# Choosing a final-state energy in photoemission

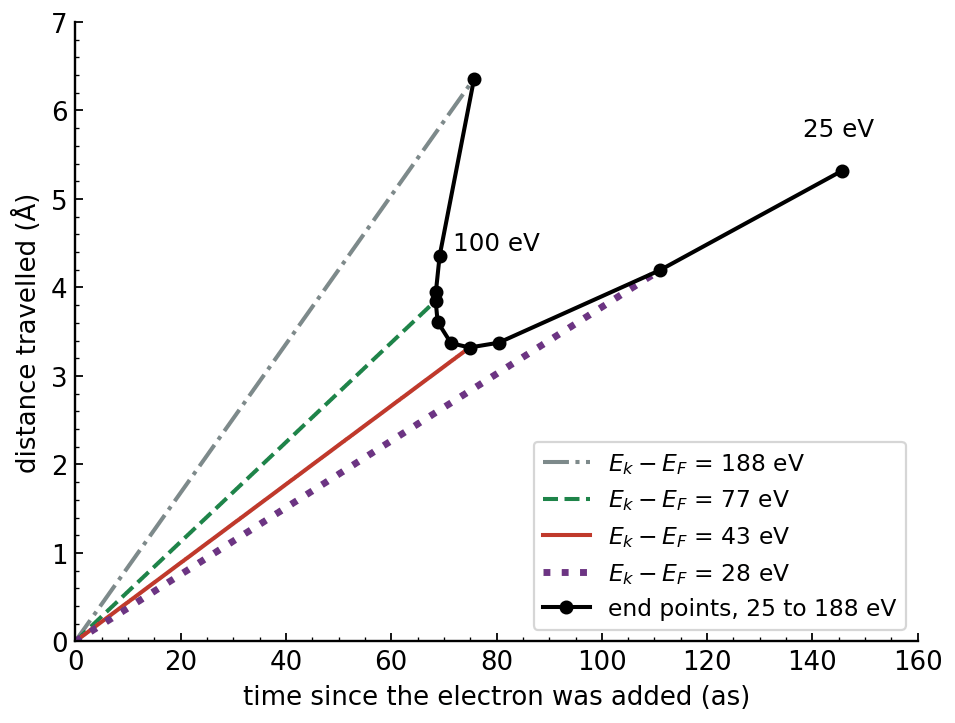

The inelastic mean free path $\lambda$ of an excited electron is its speed times its lifetime $\tau$. In the figure, each coloured line has the electron's speed as its slope and ends at the point $(\tau,\lambda)$, where a fraction $1/e$ of the electrons has yet to scatter inelastically. The black curve joins such end points for different energies $E_k-E_F$ above the Fermi level.

The values come from a $G_0W_0$ calculation with RPA screening for a uniform electron gas with density parameter $r_s=2$, close to that of aluminium's valence electrons. Band structure, elastic scattering and corrections to the free-electron speed are left out, so the energies below are starting values for a photon-energy scan.

## For surface sensitivity: the lowest point

The signal from the outermost layers is favoured by the smallest $\lambda$, which is the lowest point of the black curve, where the red line ends. The shortest lifetime is the leftmost point, at the end of the green line. From red to green, $\tau$ falls by about 9%, but the slope rises by about 27%. The path therefore changes by a factor $0.91\times1.27\approx1.16$: the electron that scatters soonest gets 16% farther.

The height of the lowest marker sets the surface contrast. For equal emission from every layer, detected along the surface normal, the top layer of thickness $d$ supplies the fraction $1-e^{-d/\lambda}$ of the signal. With $d=2.34$ Å, the layer spacing of Al(111), that height gives about one half. The end of the grey line gives about 31%.

The setting is forgiving. The markers on either side of the minimum, at 38 and 51 eV, lie within 2% of its height, so any energy between them serves. The photon energy follows from

$$h\nu=(E_k-E_F)+E_B,$$

where $E_B$ is the binding energy of the initial state relative to $E_F$. States at the Fermi level call for $h\nu\approx43$ eV; the Al 2p level, with $E_B\approx73$ eV, calls for about 116 eV.

## For momentum resolution along the normal: a high point

Mapping bands perpendicular to the surface calls for a long path. The photon energy and the initial state fix the final-state energy, so damping appears as a spread in perpendicular momentum. For emission along the normal, its full width is

$$\Delta k_\perp\approx\frac{\hbar/\tau}{\hbar v}=\frac1\lambda,$$

with $v$ the speed. Height on the figure determines this resolution; horizontal position does not.

The end of the purple line and the marker labelled "100 eV" make the distinction concrete. Their lifetimes, about 111 and 69 as, correspond to energy widths $\hbar/\tau$ of 5.9 and 9.5 eV. Yet the two markers stand at nearly the same height, and $\Delta k_\perp$ is 0.24 and 0.23 Å⁻¹. The faster electron's larger energy width is spread over a steeper dispersion, which almost cancels the difference.

Among the energies drawn, 188 eV gives the sharpest perpendicular momentum, with $\Delta k_\perp\approx0.16$ Å⁻¹. The price is paid in the surface plane: at fixed angular resolution, the in-plane momentum spread grows roughly as the square root of the kinetic energy.

The 25 eV point also stands high, but it is a delicate setting. Follow the black curve to the next marker, only 3 eV higher in energy: the path has already shrunk by about a fifth. In this model, plasmon emission opens at 24.2 eV and its rate climbs steeply just above that threshold. In a real metal the onset is rounded, so a working point here needs a measured scan more than one on the flat bottom of the curve does.